\section*{Minimum gain of the Colpitts oscillator}

\subsection*{Circuit and results}

A common-gate Colpitts oscillator has a field-effect transistor with its gate at signal ground, a coil of inductance $L$ from drain to signal ground with a loss resistance $R_p=1/G$ across it, a capacitor $C_1$ from drain to source, and a capacitor $C_2$ from source to ground. The circuit is linearised about its bias point. The transistor is a delay-free controlled source without capacitance, carrying the signal current $g_m v_{gs}$ from drain to source. Unless further conductances are named, it has no output conductance and is biased by an ideal current source. All element values are positive and independent of frequency. Free motions vary as $e^{st}$, with $j^2=-1$, and \emph{start-up} means that a natural frequency $s$ has a positive real part.

The capacitors are described by their series value $C$, their ratio $k$ and a divider factor $K$:
\begin{equation}
C=\frac{C_1C_2}{C_1+C_2},\qquad k=\frac{C_2}{C_1},\qquad K=\frac{(C_1+C_2)^2}{C_1C_2}=2+k+\frac1k .
\end{equation}
It follows that $C_1=(1+1/k)C$, $C_2=(1+k)C$, $C_1+C_2=KC$ and $C_1C_2=KC^2$. The reference frequency, impedance level, quality factor and reduced gain are
\begin{equation}
\omega_0=\frac{1}{\sqrt{LC}},\qquad Z_0=\sqrt{\frac LC},\qquad Q=\frac{R_p}{Z_0},\qquad x=\frac{g_mR_p}{K}.
\end{equation}

\textbf{Threshold.} For $Q\le1$ no transconductance starts the circuit. For $Q>1$ it starts if and only if $g_m>g_{\mathrm{th}}$, where
\begin{equation}\label{eq:th}
g_{\mathrm{th}}R_p=\frac{K}{1-Q^{-2}},\qquad \omega_{\mathrm{th}}=\frac{\omega_0}{\sqrt{1-Q^{-2}}}.
\end{equation}
At $g_m=g_{\mathrm{th}}$ a free oscillation of angular frequency $\omega_{\mathrm{th}}$ neither grows nor decays.

\textbf{Minimum gain.} In the limit $Q\to\infty$ the start-up condition is
\begin{equation}\label{eq:highQ}
g_mR_p>\frac{(C_1+C_2)^2}{C_1C_2}\ge4 ,
\end{equation}
and the bound equals 4 at $C_1=C_2$. At fixed $L$, $R_p$ and $C$, equal capacitors give the lowest threshold for every $Q>1$, namely $g_{\mathrm{th}}R_p=4/(1-Q^{-2})$.

\textbf{Growth.} For $Q>1$ the oscillating mode has $s=\omega_0(\sigma\pm j\nu)$, and $\sigma$ increases monotonically with $g_m$ towards $(Q-1/Q)/2$. At fixed $x$ and large $Q$,
\begin{equation}\label{eq:growth}
\sigma=\frac{x-1}{2Q}-\frac{x^3}{2Q^3}+O(Q^{-5}),\qquad
\nu=1+\frac{(3x-1)(x+1)}{8Q^2}+O(Q^{-4}).
\end{equation}

\textbf{Further losses.} Let a fixed conductance $g_d$ join drain and source, and a fixed conductance $g_s$ join source and ground. To first order in the small quantities $Z_0G$, $Z_0g_d$ and $Z_0g_s$, the best ratio and the least transconductance are
\begin{equation}\label{eq:opt}
k_{\mathrm{opt}}=\sqrt{\frac{G+g_s}{G+g_d}},\qquad
g_{\min}=2G+2\sqrt{(G+g_s)(G+g_d)} .
\end{equation}

\subsection*{Dimensional analysis}

The five parameters $L$, $C_1$, $C_2$, $R_p$ and $g_m$ involve two independent dimensions, time and resistance. By Buckingham's theorem the reduced natural frequencies $p=s/\omega_0$ depend on three dimensionless groups, which may be taken as $k$, $Q$ and $g_mR_p$. Two scalings leave these groups unchanged. Multiplying $L$ and $R_p$ by a factor $\lambda$ while dividing $C_1$, $C_2$ and $g_m$ by it leaves every natural frequency in place. Dividing $L$, $C_1$ and $C_2$ by $\lambda$ at fixed $R_p$ and $g_m$ multiplies every natural frequency by $\lambda$.

The circuit equations reduce the three groups to two. With drain voltage $v_d$, source voltage $v_s$ and $v_{gs}=-v_s$, Kirchhoff's current law at the two nodes reads
\begin{equation}\label{eq:nodes}
\begin{pmatrix}
\dfrac{1}{sL}+G+sC_1 & -sC_1-g_m\\
-sC_1 & s(C_1+C_2)+g_m
\end{pmatrix}
\begin{pmatrix}v_d\\ v_s\end{pmatrix}=0 .
\end{equation}
A free motion requires a vanishing determinant. Multiplied by $sL$, this condition is
\begin{equation}
LC_1C_2\,s^3+LG(C_1+C_2)\,s^2+(C_1+C_2+g_mLG)\,s+g_m=0 .
\end{equation}
Division by $\omega_0(C_1+C_2)$ gives
\begin{equation}\label{eq:P}
P(p)=p^3+\Bigl(1+\frac pQ\Bigr)(p+\gamma)=0,\qquad
\gamma=\frac{g_m}{\omega_0(C_1+C_2)}=\frac xQ .
\end{equation}
The ratio $k$ and the gain $g_mR_p$ enter through the single combination $x$. The threshold value of $g_mR_p$ is therefore $K$ times a function of $Q$.

\subsection*{Proof of the threshold}

The number $p=-r$ is a root of \eqref{eq:P} when
\begin{equation}\label{eq:r}
\gamma=r+\frac{r^3}{1-r/Q}.
\end{equation}
On $0<r<Q$ the right side rises monotonically from zero to infinity. Each $\gamma>0$ thus determines one $r$ in this interval, and $r$ increases with $g_m$. This root is a decaying mode. Dividing it out leaves
\begin{equation}\label{eq:factor}
P(p)=(p+r)(p^2-2\sigma p+w^2),\qquad
\sigma=\frac12\Bigl(r-\frac1Q\Bigr),\qquad
w^2=1+\frac{r^2}{1-r/Q}.
\end{equation}
Since $w^2>0$, the real parts of both remaining roots have the sign of $\sigma$. Start-up is therefore equivalent to $r>1/Q$, which is incompatible with $r<Q$ when $Q\le1$.

For $Q>1$ one has $4\sigma^2<1+r^2<w^2$, so the two roots are a complex pair $\sigma\pm j\nu$ with $\nu^2=w^2-\sigma^2$. Putting $r=1/Q$ into \eqref{eq:r} and \eqref{eq:factor} gives
\begin{equation}\label{eq:xth}
x_{\mathrm{th}}=\nu_{\mathrm{th}}^2=\frac{Q^2}{Q^2-1},
\end{equation}
which is \eqref{eq:th}. Fixing $L$, $R_p$ and $C$ fixes $Q$, so the threshold is then proportional to $K$. The identity $K=4+(\sqrt k-1/\sqrt k)^2$ places the minimum at $k=1$ and completes the proof of \eqref{eq:highQ}.

\subsection*{Limits in the capacitance ratio}

The factor $K$ is unchanged when the capacitors are exchanged. In the variable $u=\ln k$,
\begin{equation}
K=4\cosh^2\frac u2=4+u^2+\frac{u^4}{12}+O(u^6).
\end{equation}
An imbalance raises the threshold in second order: $k=2$ or $k=1/2$ gives $K=9/2$, one eighth above the minimum. Far from balance,
\begin{equation}
K=k\Bigl(1+\frac2k+\frac1{k^2}\Bigr)\simeq k\quad(k\gg1),\qquad
K=\frac1k\,(1+2k+k^2)\simeq\frac1k\quad(k\ll1).
\end{equation}
If the crossover from the flat minimum to these branches is defined by a doubling of the threshold, $K=8$, it lies at $k=3\pm2\sqrt2$.

The two branches follow from the two factors in the power that the transistor delivers. The second row of \eqref{eq:nodes} gives $v_s/v_d=p/[(1+k)(p+\gamma)]$, which tends to $1/(1+k)$ for $\gamma\ll|p|$. The transistor then drives the current $g_mv_s\simeq g_mv_d/(1+k)$ into the drain node against the drain-source voltage $v_d-v_s=v_s[k+(1+k)\gamma/p]$. At threshold $p$ is imaginary, so the part of this voltage in phase with the current is $kv_s\simeq v_dk/(1+k)$. Its product with the current is $g_mv_d^2/K$, to be compared with the loss $Gv_d^2$. At large $k$ the controlling voltage is small, and at small $k$ the in-phase voltage across the transistor is small.

\subsection*{Limits in the quality factor}

Expansion of \eqref{eq:xth} at the two ends of its range gives
\begin{equation}
x_{\mathrm{th}}=1+\frac1{Q^2}+O(Q^{-4})\quad(Q\gg1),\qquad
x_{\mathrm{th}}=\frac{1}{2(Q-1)}+\frac34+O(Q-1)\quad(Q\to1^+).
\end{equation}
At large $Q$ the threshold exceeds the bound in \eqref{eq:highQ} by the fraction $Q^{-2}$ to leading order, and $\omega_{\mathrm{th}}$ exceeds $\omega_0$ by half that fraction. The excess gain is below 1 per cent for $Q>10.05$. The crossover to the divergent branch, again defined by a doubling, is at $Q=\sqrt2$.

If the oscillation frequency is prescribed, the coil is described by its quality factor at that frequency, $Q_L=R_p/(\omega_{\mathrm{th}}L)$. Equation \eqref{eq:th} gives $Q_L^2=Q^2-1$, and hence
\begin{equation}\label{eq:QL}
C=\frac{1+Q_L^{-2}}{\omega_{\mathrm{th}}^2L},\qquad
g_{\mathrm{th}}=\frac{K}{\omega_{\mathrm{th}}L}\Bigl(\frac1{Q_L}+\frac1{Q_L^3}\Bigr).
\end{equation}
A circuit tuned in this way has $Q>1$ for every positive $Q_L$. At fixed $k$ and coil reactance its threshold scales as $Q_L^{-1}$ for large $Q_L$ and as $Q_L^{-3}$ for small $Q_L$. The two terms are equal at $Q_L=1$, which is the crossover $Q=\sqrt2$. At fixed $k$ and $Q_L$ the threshold is inversely proportional to the coil reactance.

\subsection*{Limits in the gain}

By \eqref{eq:factor} the growth rate is linear in $r$, so it rises monotonically with $g_m$, and its regimes are those of \eqref{eq:r}. For $Q\gg1$ there are three.

For $\gamma\ll1$, iteration of \eqref{eq:r} gives
\begin{equation}
r=\gamma-\gamma^3-\frac{\gamma^4}{Q}+O(\gamma^5).
\end{equation}
With $\gamma=x/Q$ this yields $\sigma$ in \eqref{eq:growth}. It also gives $\nu^2=1+[x^2-(x-1)^2/4]/Q^2+O(Q^{-4})$, whose square root is the second expansion there. Above threshold the amplitude grows by a factor $e$ in the time $\tau=1/(\omega_0\sigma)$, with leading term
\begin{equation}\label{eq:tau}
\tau_1=\frac{2Q}{\omega_0(x-1)}.
\end{equation}
At fixed $\omega_0$, $Z_0$, $k$ and $x$, a larger $Q$ thus lowers the transconductance as $1/Q$ and lengthens the growth time in proportion to $Q$.

For $1\ll\gamma\ll Q^3$, write \eqref{eq:r} as $r^3=\gamma(1-r/\gamma)(1-r/Q)$. Both brackets are close to one, and
\begin{equation}
r=\gamma^{1/3}\Bigl(1-\frac{1}{3\gamma^{2/3}}-\frac{\gamma^{1/3}}{3Q}+\cdots\Bigr).
\end{equation}
To leading order $\sigma=\gamma^{1/3}/2$ and $\nu=\sqrt3\,\gamma^{1/3}/2$, independent of the coil loss.

For $\gamma\gg Q^3$, the form $1-r/Q=r^3/(\gamma-r)$ shows that $r$ approaches $Q$ from below, and
\begin{equation}
\sigma=\frac12\Bigl(Q-\frac1Q\Bigr)-\frac{Q^4}{2\gamma}+O(\gamma^{-2}).
\end{equation}

The leading terms $r=\gamma$, $r=\gamma^{1/3}$ and $r=Q$ meet at $\gamma=1$ and $\gamma=Q^3$. The first crossover is at $x=Q$, where $g_m$ equals the susceptance $\omega_0(C_1+C_2)$. The second is at $x=Q^4$.

\subsection*{Output and bias conductances}

The conductances $g_d$ and $g_s$ enter \eqref{eq:nodes} through the replacements $sC_1\to sC_1+g_d$ and $sC_2\to sC_2+g_s$. With the abbreviations
\begin{equation}
g_T=g_m+g_d+g_s,\qquad H=KG+(1+k)g_d+\Bigl(1+\frac1k\Bigr)g_s ,
\end{equation}
the characteristic equation becomes
\begin{equation}
KLC^2s^3+LCH\,s^2+\bigl[KC+L(Gg_T+g_dg_s)\bigr]s+g_T=0 .
\end{equation}
By the Routh--Hurwitz criterion, a cubic $a_3s^3+a_2s^2+a_1s+a_0$ with positive coefficients has roots with positive real part if and only if $a_0a_3>a_1a_2$. Provided that $Z_0^2GH<K$, start-up then requires $g_m$ to exceed
\begin{equation}\label{eq:full}
g_{\mathrm{th}}=H\,\frac{1+Z_0^2g_dg_s/K}{1-Z_0^2GH/K}-g_d-g_s .
\end{equation}
Expansion in the conductances gives
\begin{equation}\label{eq:first}
g_{\mathrm{th}}=2G+k(G+g_d)+\frac{G+g_s}{k}+\frac{Z_0^2H}{K}\,(GH+g_dg_s)+\cdots ,
\end{equation}
where the last term shown is of third order. The two first-order terms that contain $k$ have a constant product, so their sum is least when they are equal. This proves \eqref{eq:opt}.

The limits of \eqref{eq:opt} are
\begin{equation}
g_{\min}\simeq
\begin{cases}
4G+g_s+g_d-\dfrac{(g_s-g_d)^2}{4G}, & g_s,\,g_d\ll G,\\
2\sqrt{Gg_s}\,\Bigl(1+\dfrac{G}{2g_s}+\dfrac{g_d}{2G}\Bigr)+2G, & g_d\ll G\ll g_s,\\
2\sqrt{g_sg_d}+G\Bigl(2+\sqrt{g_s/g_d}+\sqrt{g_d/g_s}\Bigr), & G\ll g_s,\,g_d .
\end{cases}
\end{equation}
The case $g_s\ll G\ll g_d$ follows from the second line by exchanging $g_s$ and $g_d$. In the three cases shown, $k_{\mathrm{opt}}$ tends to 1, $\sqrt{g_s/G}$ and $\sqrt{g_s/g_d}$. For $g_d\ll g_s$, as $Q=1/(Z_0G)$ rises at fixed $Z_0$, the least transconductance falls first as $Q^{-1}$, then as $Q^{-1/2}$, and finally approaches the floor $2\sqrt{g_sg_d}$. The crossovers, defined by $G=g_s$ and $G=g_d$, lie at $Q=1/(Z_0g_s)$ and $Q=1/(Z_0g_d)$.

\subsection*{A model oscillator at 100 MHz}

Take $\omega_0/2\pi=100$ MHz and an off-chip coil with the assumed values $L=100$ nH and $Q=80$. All numbers below belong to this model. It has $Z_0=62.8\ \Omega$, $R_p=5.03\ \mathrm{k}\Omega$ and $C=25.3$ pF. The best divider is $C_1=C_2=50.7$ pF, for which $4/R_p=0.796$ mS. The finite $Q$ raises this threshold by 156 parts per million and places the threshold frequency 7.81 kHz above $\omega_0/2\pi$.

For equal capacitors, the table compares the growth time and frequency from \eqref{eq:r} and \eqref{eq:factor} with the leading term \eqref{eq:tau}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & $g_m$ (mS) & $\tau$ (ns) & $\tau_1$ (ns) & $\nu\omega_0/2\pi$ (MHz)\\
\hline
3 & 2.39 & 127.6 & 127.3 & 100.06\\
20 & 15.9 & 14.20 & 13.40 & 102.16\\
80 & 63.7 & 4.760 & 3.223 & 116.46\\
\hline
\end{tabular}
\end{center}

The leading term is within 1 per cent of $\tau$ in the first row. The last row is the crossover $\gamma=1$, where $\tau_1$ is too short by more than a quarter of $\tau$. The crossover $\gamma=Q^3$ of the model lies at $g_m=32.6$ kS.

Now add an assumed bias conductance $g_s=1$ mS and an assumed output conductance $g_d=0.05$ mS. The next table gives the threshold without them, from \eqref{eq:th}, and with them, from \eqref{eq:full}, at fixed $C$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $C_1$ (pF) & $C_2$ (pF) & $g_{\mathrm{th}}$ without (mS) & $g_{\mathrm{th}}$ with (mS)\\
\hline
$1/4$ & 127 & 31.7 & 1.24 & 5.26\\
$1$ & 50.7 & 50.7 & 0.796 & 1.85\\
$4$ & 31.7 & 127 & 1.24 & 1.69\\
$10$ & 27.9 & 279 & 2.41 & 3.01\\
\hline
\end{tabular}
\end{center}

The unequal conductances remove the symmetry between $k$ and $1/k$, and $k=4$ now needs less transconductance than $k=1$. The coil conductance $G=0.199$ mS lies between $g_d$ and $g_s$, so the coil is between the crossovers $Q=15.9$ and $Q=318$. Equation \eqref{eq:opt} gives $k_{\mathrm{opt}}=2.19$ and $g_{\min}=1.49$ mS, or $g_{\min}R_p=7.49$ in place of 4. The third-order term of \eqref{eq:first} adds 0.080 per cent to this value. For a lossless coil of the same inductance, the first-order minimum falls to the floor $2\sqrt{g_sg_d}=0.447$ mS.

Minimising the threshold over $k$ balances a branch that falls as $1/k$ against one that rises as $k$, as the figure shows for \eqref{eq:th} and \eqref{eq:full} at fixed $C=25.3$ pF and $Q=80$. With coil loss alone the curve is symmetric about its minimum at $k=1$, where it nearly touches $4/R_p$. Adding $g_s=1$ mS and $g_d=0.05$ mS raises the small-$k$ branch by about the factor $1+g_s/G=6.0$ but the large-$k$ branch only by $1+g_d/G=1.25$, so the minimum moves to $k_{\mathrm{opt}}=2.19$ and rises to $g_{\min}=1.49$ mS.

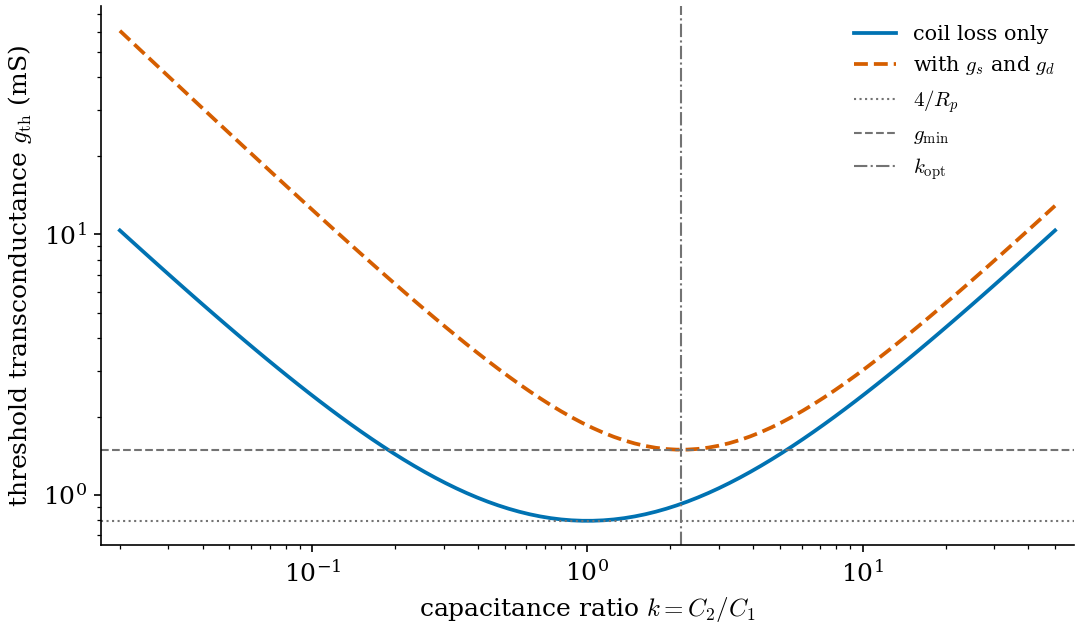

